\section*{Comments on charge to breakdown, generation efficiency and critical density}

\paragraph{The statement.}
A constant electron current density of magnitude $J$ crosses a gate oxide. Each electron creates on average $P_g$ traps, and breakdown comes at the areal trap density $N_{bd}$. With $q>0$ the elementary charge, an injected charge $Q$ per area means $Q/q$ electrons and $P_gQ/q$ traps per area. Setting the latter equal to $N_{bd}$ gives
\begin{equation}
Q_{bd}=\frac{qN_{bd}}{P_g},\qquad t_{bd}=\frac{qN_{bd}}{J P_g}.
\end{equation}
The logarithm of $t_{bd}$, differentiated with respect to the oxide voltage $V>0$ at constant $N_{bd}$, gives
\begin{equation}
-\frac{d\ln t_{bd}}{dV}=\frac{d\ln J}{dV}+\frac{d\ln P_g}{dV}.
\end{equation}
This argument treats trap creation as a smooth flow and $N_{bd}$ as a fixed number. The comments below replace both by a random process on four cells.

\paragraph{On ``breakdown comes at $N_{bd}$''.}
Take a model SiO$_2$ gate oxide of thickness $d=2$ nm, divided into cubic cells of edge $d/2$. Two columns of two cells each make four cells on an area $A=2(d/2)^2=d^2/2$. A cell holds at most one trap, and breakdown occurs when both cells of one column are filled.

Each new trap falls with equal probability on any empty cell. After the first trap three cells are empty, and one of them lies in the same column. The second trap therefore completes a column with probability $s=1/3$. Otherwise each column holds one trap, and the third trap must complete one of them. The number $K$ of traps at breakdown is thus 2 with probability $s$ and 3 with probability $1-s$, so that
\begin{equation}
\langle K\rangle=2s+3(1-s)=3-s=\frac{8}{3},\qquad
N_{bd}=\frac{\langle K\rangle}{A}=\frac{16}{3d^2}.
\end{equation}
The critical density of the model is a mean over samples.

\paragraph{On dividing by $P_g$.}
Let each electron create one trap with probability $P_g$ and none otherwise, independently of earlier events and of where traps land. The mean number $w$ of electrons needed for the next trap obeys $w=1+(1-P_g)w$, hence $w=1/P_g$. For given $K$ the number $n$ of electrons to breakdown is a sum of $K$ such waits. Averaging over $K$ gives
\begin{equation}
\langle n\rangle=\frac{\langle K\rangle}{P_g},\qquad
\langle Q_{bd}\rangle=\frac{q\langle n\rangle}{A}=\frac{qN_{bd}}{P_g}.
\end{equation}
This is the general statement, without approximation, once $Q_{bd}$ and $N_{bd}$ are read as means. If electrons arrive at equal intervals $q/(JA)$, then $\langle t_{bd}\rangle=\langle Q_{bd}\rangle/J$, which is the general formula for the time.

\paragraph{On means and medians.}
The sample survives $n$ electrons if they have created no trap, one trap, or two traps in different columns:
\begin{equation}
\begin{aligned}
R(n)={}&(1-P_g)^n+nP_g(1-P_g)^{n-1}\\
&+(1-s)\frac{n(n-1)}{2}P_g^2(1-P_g)^{n-2}.
\end{aligned}
\end{equation}
For $P_g\to0$ at fixed $x=nP_g$ this becomes
\begin{equation}
R=e^{-x}\left[1+x+\frac{(1-s)x^2}{2}\right].
\end{equation}
Let $x_F$ be the value at which a fraction $F$ has failed. It depends on $s$ and $F$ alone, so the corresponding time is $t_F=qx_F/(AJP_g)$. In this limit every quantile has the same voltage acceleration as the mean, provided $s$ is constant. For $s=1/3$ the median lies at $x=2.33$, below the mean $8/3$.

\paragraph{On $d\ln J/dV$ in direct tunnelling.}
Let the cathode barrier be $q\Phi$, with assumed $\Phi=3.1$ V, and let the assumed tunnelling mass $m$ be 0.5 electron masses. At $V=3$ V the ratio $r=V/\Phi$ is below 1. The barrier $q(\Phi-Vz/d)$ then stays positive for $0\le z\le d$, which is direct tunnelling. With $\kappa=\sqrt{2mq\Phi}/\hbar$, the WKB exponent is
\begin{equation}
S=2\kappa\int_0^d\sqrt{1-\frac{rz}{d}}\,dz
=\frac{4\kappa d}{3r}\left[1-(1-r)^{3/2}\right].
\end{equation}
Take $J\propto e^{-S}$ with a prefactor independent of voltage. Then
\begin{equation}
\frac{d\ln J}{dV}=-\frac{1}{\Phi}\frac{dS}{dr}
=\frac{1}{\Phi}\left[\frac{S}{r}-\frac{2\kappa d}{r}\sqrt{1-r}\right].
\end{equation}
At the stress voltage $S=17.5$ and the current slope is 4.30 V$^{-1}$. For the generation efficiency assume $P_g\propto e^{\gamma V}$ with $\gamma=5$ V$^{-1}$. The voltage acceleration is the sum of the two slopes, 9.30 V$^{-1}$.

\paragraph{On the size of the charge and time.}
At 3 V assume $J=100$ A/cm$^2$ and $P_g=10^{-8}$. The four-cell model gives

\begin{center}
\begin{tabular}{ll}
Mean critical density $N_{bd}$ & 1.33 × 10¹⁴ cm$^{-2}$\\
Mean electrons to breakdown $\langle n\rangle$ & 2.67 × 10⁸\\
Mean charge to breakdown & 2140 C/cm$^2$\\
Mean time to breakdown & 21.4 s\\
Median time to breakdown & 18.7 s
\end{tabular}
\end{center}

These values belong to the model with area $A=2$ nm$^2$ and its assumed parameters.

\paragraph{On projecting with the slope.}
The acceleration is a local derivative. Between the stress voltage $V_0$ and a lower voltage $V_1$, the lifetime ratio is
\begin{equation}
\frac{t_{bd}(V_1)}{t_{bd}(V_0)}
=\exp\left[S(V_1)-S(V_0)+\gamma(V_0-V_1)\right].
\end{equation}
For $V_1=2.5$ V this gives a factor of 75.3. Extending the slope found at $V_0$ as a constant gives 104 instead. In this model the constant slope overstates the projected lifetime.

The plot below shows both projections against $V_1$, with $V_0=3$ V, $d=2$ nm, $\Phi=3.1$ V, $m$ equal to 0.5 electron masses and $\gamma=5$ V$^{-1}$ held fixed. The curves touch at $V_0$ and separate steadily as $V_1$ falls. At 1.50 V the constant slope gives a lifetime 6.1 times that of the full expression.

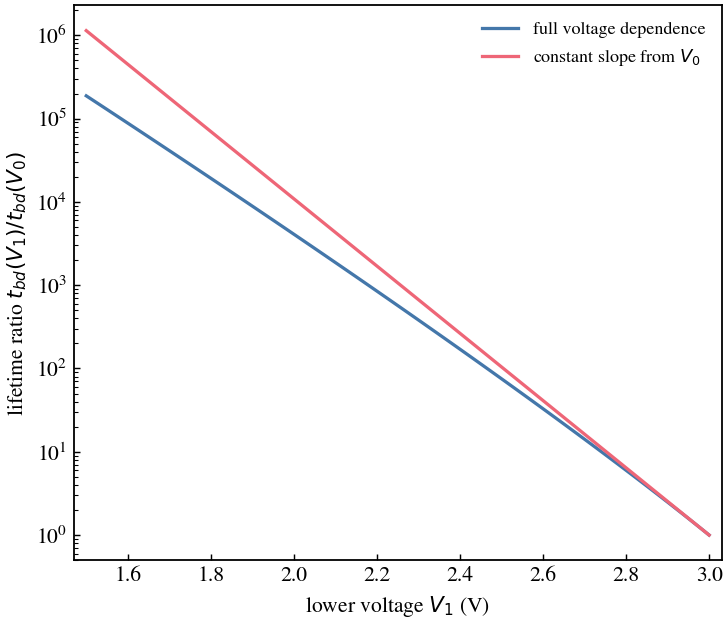

\paragraph{On ``at constant $N_{bd}$''.}
Suppose voltage changes where traps land, so that $s$ depends on $V$. Then $N_{bd}=(3-s)/A$ varies too, and
\begin{equation}
-\frac{d\ln\langle t_{bd}\rangle}{dV}
=\frac{d\ln J}{dV}+\frac{d\ln P_g}{dV}
+\frac{1}{3-s}\frac{ds}{dV}.
\end{equation}
Stronger clustering in one column at higher voltage, $ds/dV>0$, raises the acceleration even when $J$ and $P_g$ keep their slopes. The two-term formula requires $ds/dV=0$ here.

\paragraph{On stress-induced leakage.}
Let $k$ existing traps raise the current density to $J(1+bk)$, and let every electron keep the same $P_g$. The count $\langle n\rangle$ is unchanged, and so is the mean charge to breakdown. The intervals between electrons shrink. The states with zero and one trap are visited in every sample, and the state with two separated traps with probability $1-s$. Each visit lasts $1/P_g$ electrons on average, hence
\begin{equation}
\langle t_{bd}\rangle=\frac{q}{AJP_g}
\left[1+\frac{1}{1+b}+\frac{1-s}{1+2b}\right].
\end{equation}
For an assumed $b=0.1$ and $s=1/3$, the mean time is 0.924 times its value at constant current. If $b$ and $s$ do not depend on voltage, the bracket is constant and the acceleration remains the sum of the slopes of $\ln J$ and $\ln P_g$, with $J$ now the initial current density.